Dear colleague,

Spheres that stick at every Brownian encounter, with one encounter coefficient for all pairs, halve their total number in the time
\begin{equation}
\tau=\frac{3\eta}{4k_BTN_0},
\label{eq:tau}
\end{equation}
where $\eta$ is the viscosity of the liquid, $T$ the temperature, $k_B$ Boltzmann's constant and $N_0$ the initial number density. I derive this from a model of two particles and two states, evaluate it for your polymer fragments, and then show what carries over to many particles and to clusters that grow.

My premises are these. The fragments are spheres of initial radius $a$ in a liquid at rest. A sphere of radius $a_i$ diffuses with the Stokes--Einstein coefficient for a no-slip surface, $D_i=k_BT/(6\pi\eta a_i)$. Before contact the spheres move independently, without electrostatic, van der Waals or hydrodynamic interaction, and every contact binds them irreversibly. There is no settling, no deposition on walls and no source of particles. A cluster counts as one particle. Finally, the suspension is dilute and well mixed: in a volume $V$, each pair joins with a constant probability per unit time $K_{ij}/V$, where $K_{ij}$ is the encounter coefficient for stationary diffusion in an unbounded liquid.

To find $K_{ij}$, place the origin on sphere $i$. The separation of the two centres diffuses with the coefficient $D_i+D_j$, and contact occurs at the distance $R=a_i+a_j$. The stationary concentration $c(r)$ of partners obeys $(r^2c')'=0$, with $c(R)=0$ and $c\to c_\infty$ far away, so that $c=c_\infty(1-R/r)$. The inward current is $4\pi R^2(D_i+D_j)c'(R)$, and dividing it by $c_\infty$ gives
\begin{equation}
K_{ij}=4\pi(D_i+D_j)(a_i+a_j)=Kg_{ij},
\label{eq:kernel}
\end{equation}
with
\begin{equation}
K=\frac{8k_BT}{3\eta},\qquad
g_{ij}=\frac{(a_i+a_j)^2}{4a_ia_j}=1+\frac{(a_i-a_j)^2}{4a_ia_j}.
\label{eq:g}
\end{equation}
For equal spheres $g_{ij}=1$. The radius cancels because the contact distance grows as $a$ while the diffusion coefficient falls as $1/a$.

The smallest population that can halve is a single pair. Put two equal spheres in the volume $V=2/N_0$, so that their density is $N_0$. The system has two states, two separate spheres with probability $P_2$ and one doublet with probability $P_1=1-P_2$. Starting from $P_2=1$,
\begin{equation}
\frac{dP_2}{dt}=-\frac{K}{V}P_2,\qquad P_2(t)=e^{-Kt/V}.
\label{eq:pair}
\end{equation}
The one possible transition halves the number of particles. It occurs at a random time $t_h$ with probability density $-dP_2/dt$, whose mean is
\begin{equation}
\langle t_h\rangle=\int_0^\infty t\,\frac{K}{V}e^{-Kt/V}\,dt
=\frac{V}{K}=\frac{2}{KN_0}=\frac{3\eta}{4k_BTN_0}.
\label{eq:mean}
\end{equation}
This is Eq.~\eqref{eq:tau}, numerical factor included. Its independence of size holds at fixed number density. At fixed volume fraction $\phi=4\pi a^3N_0/3$ the same time reads $\tau=\pi\eta a^3/(k_BT\phi)$.

For your fragments I take a diameter of 100 nm, a density of 100 particles per mL and a temperature of 300 K. I represent the ultrapure water by a model liquid with an assumed viscosity of 0.001 Pa\,s, so the numbers that follow belong to this model. Each sphere has a diffusion coefficient of 4.39 $\mu\mathrm{m}^2/\mathrm{s}$, and the encounter coefficient is 11.0 $\mu\mathrm{m}^3/\mathrm{s}$. The pair occupies 20 $\mathrm{mm}^3$. The ratio of this volume to the encounter coefficient is the lifetime $\tau$, namely 57.4 years.

To compare with a larger population, start with any even number $n$ of spheres in $V=n/N_0$, and add the premise that every pair of clusters has the coefficient $K$, whatever their sizes. With $m$ clusters present there are $m(m-1)/2$ pairs, so the next merger occurs at the rate
\begin{equation}
\lambda_m=\frac{K}{V}\,\frac{m(m-1)}{2}.
\label{eq:rate}
\end{equation}
The mean time to pass from $n$ to $n/2$ clusters is the sum of the mean waiting times $1/\lambda_m$, and this sum telescopes:
\begin{equation}
\langle t_h\rangle=\frac{V}{K}\sum_{m=n/2+1}^{n}\left(\frac{2}{m-1}-\frac{2}{m}\right)
=\frac{V}{K}\,\frac{2}{n}=\tau .
\label{eq:sum}
\end{equation}
The pair therefore has the same mean halving time as every even population of the same density. What changes with $n$ is the scatter. The waiting times are independent and exponentially distributed, so their variances $1/\lambda_m^2$ add, and the standard deviation $\sigma$ of $t_h$ obeys
\begin{equation}
\frac{\sigma^2}{\tau^2}=n^2\sum_{m=n/2+1}^{n}\frac{1}{m^2(m-1)^2}
\simeq n^2\int_{n/2}^{n}\frac{dm}{m^4}=\frac{7}{3n},
\label{eq:scatter}
\end{equation}
where the integral applies for large $n$. For the pair the sum gives $\sigma=\tau$. For 1 mL of your suspension, which holds 100 spheres, it gives a scatter of 15.3\,\% of $\tau$. As $n\to\infty$ the halving time becomes sharp.

The general statement concerns a macroscopic volume, described by Smoluchowski's rate equations for the densities $N_k$ of clusters made of $k$ spheres. With the same constant coefficient and $N=\sum_kN_k$, they are
\begin{equation}
\frac{dN_k}{dt}=\frac{K}{2}\sum_{l=1}^{k-1}N_lN_{k-l}-KN_kN .
\label{eq:smol}
\end{equation}
Summing over $k$ gives $dN/dt=-KN^2/2$. For a start from single spheres, and with $x=t/\tau$, the solution is
\begin{equation}
N=\frac{N_0}{1+x},\qquad N_k=N_0\,\frac{x^{k-1}}{(1+x)^{k+1}},
\label{eq:solution}
\end{equation}
as substitution confirms. The total number halves at $t=\tau$, in agreement with Eq.~\eqref{eq:mean}. The agreement concerns the halving time and does not extend to the decay curve: the mean count of the pair model is $1+e^{-t/\tau}$, which at $t=\tau$ is a fraction 0.684 of its initial value.

Equation~\eqref{eq:solution} also fixes what you must count. The single spheres, $N_1=N_0/(1+x)^2$, halve earlier than the total, at $(\sqrt2-1)\tau$, or 23.8 years. The amount of polymer does not fall at all, since $\sum_k kN_k=N_0$.

To show how the halving time depends on what you count, I plot $N/N_0$ and $N_1/N_0$ from Eq.~\eqref{eq:solution} against $t/\tau$, together with the mean count of the pair model as a fraction of its initial value; for your suspension $\tau$ is 57.4 years. The single spheres cross one half at $(\sqrt2-1)\tau$ and the total number at $\tau$. The pair curve still stands at 0.684 at $t=\tau$ and only approaches one half at long times, although the mean halving time of the pair is also $\tau$.

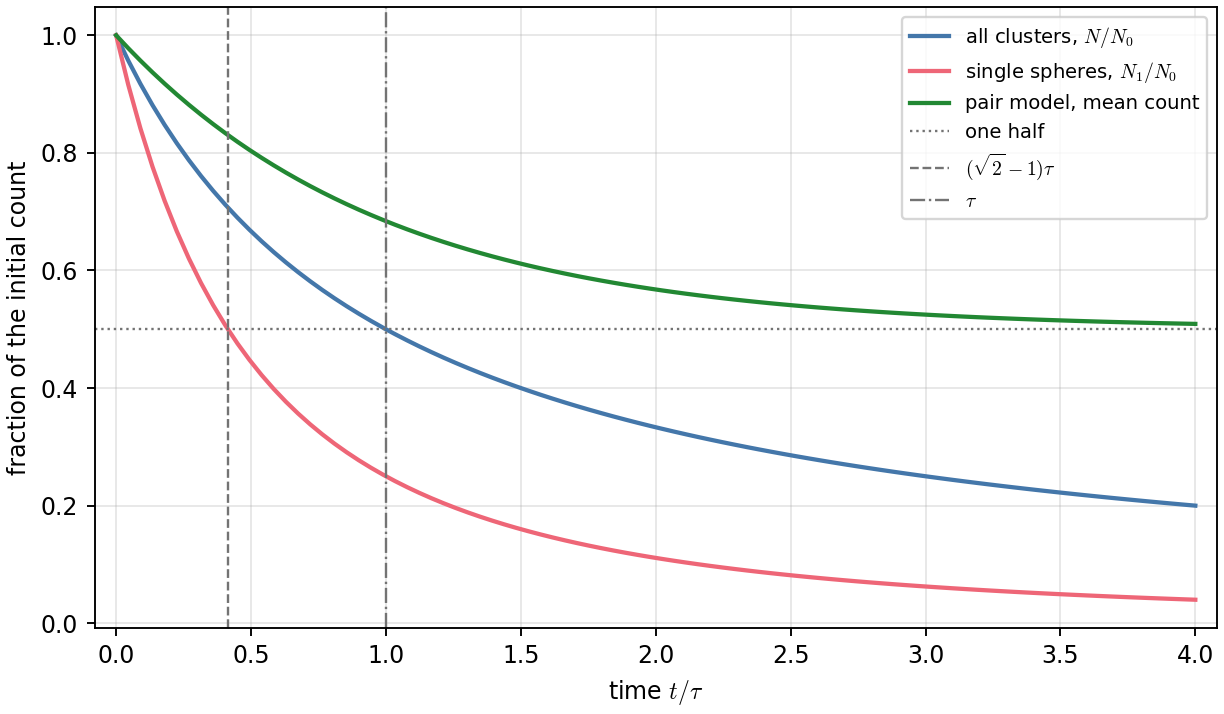

The pair model needed no premise about cluster sizes, because its one encounter is between equal spheres. Larger populations form unequal partners, for which Eq.~\eqref{eq:g} gives $g_{ij}>1$. To find the effect, drop the constant coefficient and let each cluster of $k$ spheres coalesce into one sphere of radius $ak^{1/3}$. The smallest even population affected is $n=4$, for which $K/V=1/(2\tau)$. Its first merger occurs at the rate $\lambda_4=3/\tau$ and leaves two single spheres and one doublet. The second, which completes the halving, occurs at the rate $(1+2g)K/V$, where $g$ is the factor for a single sphere and a doublet. Hence
\begin{equation}
\frac{\langle t_h\rangle}{\tau}=\frac13+\frac{2}{1+2g},\qquad
g=\frac{(1+2^{1/3})^2}{4\cdot2^{1/3}}.
\label{eq:four}
\end{equation}
The factor $g$ is 1.013, and the mean halving time is 0.994 of $\tau$.

For arbitrary even $n$ the effect can be bounded. With $m$ coalesced clusters the total merger rate is
\begin{equation}
\Lambda=\frac{K}{V}\sum_{i<j}g_{ij}
=\frac{K}{4V}\sum_{i\ne j}\left(1+\frac{a_i}{a_j}\right),
\label{eq:total}
\end{equation}
where the last sum runs over ordered pairs. Since $g_{ij}\ge1$, we have $\Lambda\ge\lambda_m$. In the other direction, every $a_j$ is at least $a$, and by the concavity of the cube root the mean radius is at most $a(n/m)^{1/3}$, which stays below $2^{1/3}a$ while $m>n/2$. The sum of the ratios $a_i/a_j$ is then at most $2^{1/3}m(m-1)$, so that $\Lambda\le\lambda_m(1+2^{1/3})/2$. These limits hold for every size distribution met before halving, and adding the mean waiting times as in Eq.~\eqref{eq:sum} gives
\begin{equation}
\frac{2\tau}{1+2^{1/3}}\le\langle t_h\rangle\le\tau .
\label{eq:bounds}
\end{equation}
For coalescing spheres, Eq.~\eqref{eq:tau} is thus an upper bound, and the mean halving time is at least 0.885 of it. That time remains independent of $a$ at fixed $N_0$, because $g_{ij}$ depends on the ratio of the radii alone.

At your density the mean halving time of the coalescing spheres lies between 50.8 and 57.4 years. In a macroscopic volume with the constant coefficient, Eq.~\eqref{eq:solution} gives the fraction of the count lost in a time $t$ as $t/(\tau+t)$, which for one day is 47.7 parts per million. Halving within one day would require 2.10 million particles per mL. These results were obtained with no repulsion and with sticking at every encounter, so dilution suffices to make the model colloid persist. 

With best regards